\section{Absolute stability and the inverse problem for gallium in laser-regrown silicon}

A laser pulse melts the surface of a silicon layer that holds gallium, and the melt refreezes from below with a planar front of constant speed $v$. Let $C$ be the atomic fraction of gallium and $C_0$ its value in the melt far from the front. The aim is to find the largest $C_0$ that freezes without cells, and then to infer from readings of this limit and of ripple periods two parameters of the front: the partition coefficient $k$ and the capillary coefficient $\Gamma$.

\subsection{Premises and conventions}

The coordinate $z$ points from solid to melt, and the undisturbed front rests at $z=0$ in a frame that moves with it. The model has these premises.
\begin{enumerate}
\item Gallium diffuses in the melt with constant diffusivity $D_l$. It does not diffuse in the solid. The melt does not flow, both phases have equal atomic density, and the melt is deep enough for a steady profile.
\item At the chosen speed the solid takes up the fraction $k$ of the melt concentration at the front, with constant $0<k<1$.
\item The front temperature is $T_m-|m_L|C-\Gamma K$, where the liquidus slope $m_L$ is negative and constant, and $\Gamma=\gamma T_m/L_v$. Here $\gamma$ is the isotropic interface energy, $T_m$ the melting temperature of the solvent and $L_v$ the latent heat per volume. The curvature $K$ is positive where the solid bulges into the melt.
\item The temperature is uniform over the region of a ripple, and the ripple does not change it.
\end{enumerate}
The stability analysis is linear in the ripple amplitude.

\subsection{Growth of a ripple}

In the moving frame
\begin{equation}
\frac{\partial C}{\partial t}=D_l\nabla^2C+v\frac{\partial C}{\partial z},
\qquad
(1-k)\,C\,v_n=-D_l\,\frac{\partial C}{\partial n}\quad\text{at the front},
\label{eq:diff}
\end{equation}
where $n$ is the normal into the melt and $v_n$ the normal speed. The second relation says that the solute rejected by the solid is carried off by diffusion. The steady planar solution is
\begin{equation}
\bar C(z)=C_0+\Delta C\,e^{-vz/D_l},\qquad \Delta C=\frac{1-k}{k}\,C_0 .
\label{eq:steady}
\end{equation}
The melt at the front thus has concentration $C_0/k$, and the solid has concentration $k\,C_0/k=C_0$.

Now displace the front to $z=\varepsilon e^{iqx+\sigma t}$ and add $\varepsilon c_1e^{-pz+iqx+\sigma t}$ to the concentration. Equation~(\ref{eq:diff}) requires
\begin{equation}
\sigma=D_l(p^2-q^2)-vp .
\label{eq:bulk}
\end{equation}
To first order the curvature has amplitude $\varepsilon q^2$. Since the temperature is unchanged, the concentration at the displaced front must change by $-\Gamma q^2\varepsilon/|m_L|$. This change is also $\varepsilon(\bar C'(0)+c_1)$, so
\begin{equation}
c_1=\frac{v\,\Delta C}{D_l}-\frac{\Gamma q^2}{|m_L|}.
\end{equation}
The first-order part of the solute balance is
\begin{equation}
\Delta C\,\sigma-(1-k)v\frac{\Gamma q^2}{|m_L|}
=-D_l\left[\bar C''(0)-p\,c_1\right].
\end{equation}
Insert $\bar C''(0)=v^2\Delta C/D_l^2$ and $c_1$:
\begin{equation}
\Delta C\,\sigma=v\,\Delta C\left(p-\frac{v}{D_l}\right)
-\frac{\Gamma q^2}{|m_L|}\left[D_lp-(1-k)v\right].
\label{eq:sigma}
\end{equation}

Measure length in $D_l/v$ and time in $D_l/v^2$, with
\begin{equation}
Q=\frac{qD_l}{v},\quad y=\frac{pD_l}{v}-1,\quad s=\frac{\sigma D_l}{v^2},\quad
A=\frac{\Gamma v}{|m_L|\,\Delta C\,D_l}.
\end{equation}
Equations~(\ref{eq:bulk}) and (\ref{eq:sigma}) become
\begin{equation}
s=y(y+1)-Q^2,\qquad s=y-AQ^2(y+k).
\label{eq:pair}
\end{equation}
Subtracting them gives a quadratic equation for $y$,
\begin{equation}
y^2+AQ^2\,y+(kA-1)Q^2=0 .
\label{eq:quad}
\end{equation}

\subsection{The absolute-stability limit}

\emph{If $kA\ge1$, every ripple with $Q>0$ decays.} Suppose one did not, so that $\mathrm{Re}\,s\ge0$, while its concentration field vanishes far in the melt, so that $P=y+1$ has a positive real part. Write $P=\alpha+i\beta$. The first relation in (\ref{eq:pair}) has the real part $\alpha(\alpha-1)-\beta^2=Q^2+\mathrm{Re}\,s>0$. With $\alpha>0$ this forces $\alpha>1$, that is, $\mathrm{Re}\,y>0$. But the roots of (\ref{eq:quad}) have the negative sum $-AQ^2$ and a product that is not negative. As the coefficients are real, neither root has a positive real part. This contradiction proves the claim.

\emph{If $kA<1$, some ripples grow.} The product of the roots is then negative, and there is one positive root $y$. Let $y_0$ be the positive solution of $y_0(y_0+1)=Q^2$. By (\ref{eq:pair}), $s>0$ means $y>y_0$, which means that the left side of (\ref{eq:quad}) is negative at $y_0$. Its value there is $-y_0+AQ^2(y_0+k)$. With $Q^2=y_0(y_0+1)$ the condition for growth is
\begin{equation}
A\,(y_0+1)(y_0+k)<1 .
\label{eq:grow}
\end{equation}
As $Q\to0$ the left side tends to $kA<1$, so sufficiently long ripples grow.

The limit is therefore $kA=1$. Solved for speed and for concentration, the condition for a stable planar front reads
\begin{equation}
v\ge\frac{|m_L|\,C_0(1-k)D_l}{k^2\,\Gamma}
\quad\Longleftrightarrow\quad
C_0\le C^*=\frac{k^2\,\Gamma\,v}{|m_L|(1-k)D_l}.
\label{eq:limit}
\end{equation}
Because the steady solid has concentration $C_0$, $C^*$ is also the largest gallium fraction that the steady planar front can leave in the solid without cellular breakdown.

\subsection{The data}

The following readings are made for this exercise and rounded as data are. Layers with different gallium fractions refreeze at $v=$ 1.5 m/s. Cross-sections show which layers keep a planar front, and this brackets $C^*$. In layers above the limit, ripples of chosen period are seeded on the front. The neutral period $\lambda$ separates shorter ripples, which decay, from longer ones, which grow.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Reading & Standard uncertainty\\
\hline
Limit $C^*$ & 0.535 at.\,\% & 0.01 at.\,\%\\
Neutral period $\lambda_1$ at $C_1=$ 1.5 at.\,\% & 76 nm & 1 nm\\
Neutral period $\lambda_2$ at $C_2=$ 1.0 at.\,\% & 110 nm & 1 nm\\
\hline
\end{tabular}
\end{center}

The errors of the three readings are independent, and $v$, $C_1$ and $C_2$ are taken as free of error. The model uses the assumed values $D_l=$ 12 nm$^2$/ns and $|m_L|=$ 450 K per unit atomic fraction. The inferred $k$ and $\Gamma$ are parameters of this model. The first two readings determine them, and the third is kept for a test.

\subsection{Inversion}

The limit by itself fixes the combination $k^2\Gamma/(1-k)$. The neutral period supplies the second relation. By (\ref{eq:limit}), $kA=C^*/C_0$. Set $r=C_1/C^*$. Equality in (\ref{eq:grow}) then reads
\begin{equation}
(y+1)(y+k)=kr,\qquad
Q=\frac{2\pi D_l}{v\lambda_1},\qquad
y=-\frac12+\sqrt{\frac14+Q^2}.
\label{eq:neutral}
\end{equation}
In this subsection and the next, $y$ denotes the neutral value. Collecting the terms in $k$ and using $y(y+1)=Q^2$ gives
\begin{equation}
k=\frac{Q^2}{r-1-y}.
\label{eq:k}
\end{equation}
The capillary coefficient follows from (\ref{eq:limit}):
\begin{equation}
\Gamma=\frac{|m_L|(1-k)D_l\,C^*}{k^2v}.
\label{eq:gamma}
\end{equation}
For $r-1-y>0$, the premise $k<1$ requires $Q^2<r-1-y$, or $(y+1)^2<r$. A pair of readings that breaks this inequality contradicts the model.

The readings give $r=$ 2.80, $Q=$ 0.661 and $y=$ 0.329. The inequality holds, since $(y+1)^2=$ 1.77. Equations~(\ref{eq:k}) and (\ref{eq:gamma}) yield
\begin{center}
$k=$ 0.297, \qquad $\Gamma=$ 154 K\,nm.
\end{center}

\subsection{How errors in the data carry through}

Take the logarithm of (\ref{eq:k}) and differentiate:
\begin{equation}
d\ln k=2\,d\ln Q-\frac{dr-dy}{r-1-y}.
\end{equation}
From $y(y+1)=Q^2$ it follows that $dy=2Q^2\,d\ln Q/(2y+1)$. Moreover, $Q^2/(r-1-y)=k$. At fixed $D_l$, $v$ and $C_1$ one has $d\ln Q=-d\ln\lambda_1$ and $d\ln r=-d\ln C^*$. Hence
\begin{equation}
d\ln k=-a\,d\ln\lambda_1+b\,d\ln C^*,\qquad
a=2\left(1+\frac{k}{2y+1}\right),\quad b=\frac{r}{r-1-y}.
\label{eq:dk}
\end{equation}
Equation~(\ref{eq:gamma}) gives $d\ln\Gamma=d\ln C^*-g\,d\ln k$, with
\begin{equation}
g=2+\frac{k}{1-k}=\frac{2-k}{1-k}.
\end{equation}
Inserting (\ref{eq:dk}),
\begin{equation}
d\ln\Gamma=g\,a\,d\ln\lambda_1+(1-g\,b)\,d\ln C^* .
\label{eq:dG}
\end{equation}

The coefficients are $a=$ 2.36, $b=$ 1.90 and $g=$ 2.42. Thus $\ln\Gamma$ changes with $\ln\lambda_1$ at the rate 5.71 and with $\ln C^*$ at the rate −3.60. The second rate is negative: a higher reading of $C^*$ lowers the inferred $\Gamma$, because the accompanying rise of $k$ outweighs the explicit factor $C^*$ in (\ref{eq:gamma}).

Let $u_\lambda$ and $u_C$ be the relative standard uncertainties of $\lambda_1$ and $C^*$. As the two errors are independent, the first-order relative variances are
\begin{equation}
u_k^2=a^2u_\lambda^2+b^2u_C^2,\qquad
u_\Gamma^2=g^2a^2u_\lambda^2+(1-gb)^2u_C^2 ,
\end{equation}
and the covariance of $\ln k$ and $\ln\Gamma$ is
\begin{equation}
\mathrm{cov}=-g\,a^2u_\lambda^2+b(1-gb)\,u_C^2 .
\end{equation}
With $u_\lambda=$ 1.32 \% and $u_C=$ 1.87 \% the results are $u_k=$ 4.72 \% and $u_\Gamma=$ 10.1 \%, so that
\begin{center}
$k=$ 0.297 $\pm$ 0.014, \qquad
$\Gamma=$ (154 $\pm$ 16) K\,nm.
\end{center}
The correlation coefficient is $\mathrm{cov}/(u_ku_\Gamma)=$ −0.993. It matters when $k$ and $\Gamma$ are used together. If the errors of $k$ and $C^*$ were treated as independent in (\ref{eq:gamma}), the variance would be $g^2u_k^2+u_C^2$. This exceeds the correct one by $2gb\,u_C^2$ and would give 11.6 \% for the relative uncertainty of $\Gamma$.

The linear formulas can be compared with a complete repetition of the inversion after one reading is raised by its standard uncertainty.

\begin{center}
\begin{tabular}{lcccc}
\hline
Raised reading & \multicolumn{2}{c}{Change of $\ln k$} & \multicolumn{2}{c}{Change of $\ln\Gamma$}\\
 & linear & repeated & linear & repeated\\
\hline
$\lambda_1$ & −0.0310 & −0.0308 & 0.0751 & 0.0742\\
$C^*$ & 0.0355 & 0.0355 & −0.0674 & −0.0679\\
\hline
\end{tabular}
\end{center}

The assumed parameters carry through in the same way. The slope $|m_L|$ does not enter $k$, and $\Gamma$ is proportional to it. The diffusivity enters $Q$ and also the prefactor of $\Gamma$, so at fixed readings
\begin{equation}
\frac{\partial\ln k}{\partial\ln D_l}=a,\qquad
\frac{\partial\ln\Gamma}{\partial\ln D_l}=1-g\,a .
\end{equation}
The latter equals −4.71. An increase of the assumed $D_l$ by 1\,\% therefore lowers $\Gamma$ by 4.71\,\% to first order. Since $D_l$ and $v$ enter (\ref{eq:neutral}) and (\ref{eq:gamma}) through the ratio $D_l/v$, an error in $v$ acts with the opposite sign.

\subsection{The third reading as a test}

For the second composition set $r_2=C_2/C^*$. The neutral condition is now solved for its positive root $y_2$ with the inferred $k$:
\begin{equation}
y_2=\frac{-(1+k)+\sqrt{(1-k)^2+4kr_2}}{2},\qquad
\lambda_2=\frac{2\pi D_l}{v\sqrt{y_2(y_2+1)}} .
\end{equation}
The prediction is $\lambda_2=$ 110.8 nm. It differs from the reading by 0.78 nm, which is less than the standard uncertainty of that reading. The third reading is consistent with the model.

The ripple period $\lambda$ is varied in the plot of the gallium fraction $C_0$ at which a ripple is neutral, with $v=$ 1.5 m/s, $D_l=$ 12 nm$^2$/ns, $C^*=$ 0.535 at.\,\% and the inferred $k=$ 0.297 held fixed. Ripples grow above the curve and decay below it, and the curve falls towards $C^*$ as the period becomes long. The first neutral reading lies on the curve by construction, whereas the third reading, which was not used in the inversion, lies close to it.

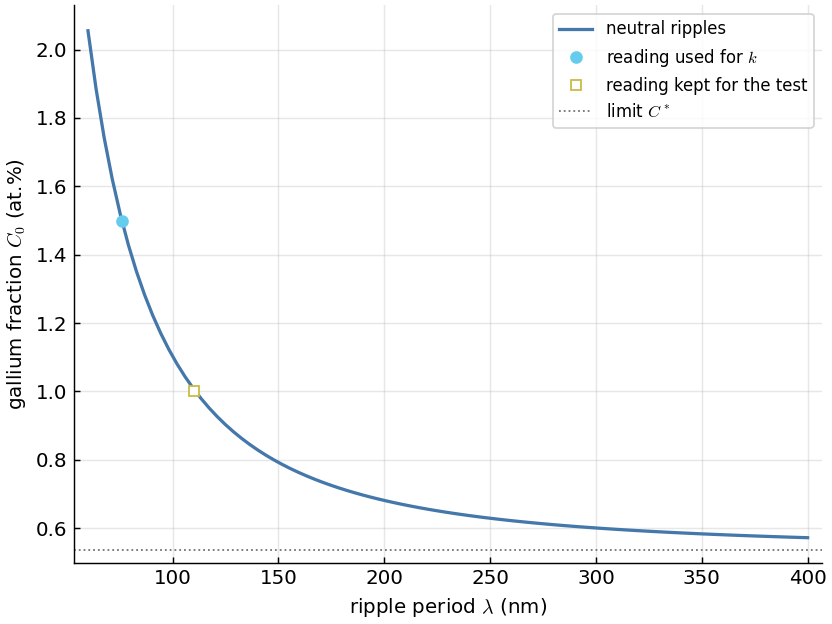

This agreement must not be taken as a determination of $D_l$. Suppose $D_l$ is changed and $k$ is inferred anew from the first two readings, so that $d\ln k=a\,d\ln D_l$. The second ripple obeys (\ref{eq:k}) with its own values $Q_2$, $y_2$ and $r_2$. At fixed $r_2$ this gives $d\ln k=a_2\,d\ln Q_2$, where $a_2=2[1+k/(2y_2+1)]$. With $\lambda_2=2\pi D_l/(vQ_2)$,
\begin{equation}
\frac{d\ln\lambda_2}{d\ln D_l}=1-\frac{a}{a_2}.
\end{equation}
This rate is 0.0334, because $a$ and $a_2$ nearly cancel. To first order, $D_l$ would have to change by 27 \% to move the prediction by one standard uncertainty of the reading, and $\ln k$ would then change by 0.64. An independent value of $D_l$ with a smaller uncertainty would narrow this range.

\subsection{What the inferred parameters say about the limit}

At the limit the melt next to the front holds $C^*/k=$ 1.80 at.\,\% gallium, while the solid holds $C^*$. At fixed $v$, $D_l$, $m_L$ and $\Gamma$, equation~(\ref{eq:limit}) gives
\begin{equation}
\frac{\partial\ln C^*}{\partial\ln k}=\frac{2-k}{1-k}=g>2 .
\end{equation}
The factor that amplifies an error of $k$ in the inferred $\Gamma$ is thus the factor by which a change of partitioning shifts the limit. For the inferred $k$, a relative increase of $k$ by 1\,\% raises the cell-free concentration by 2.42\,\% to first order. At fixed $k$ and the other parameters, a 1\,\% increase of $v$ raises it by 1\,\%.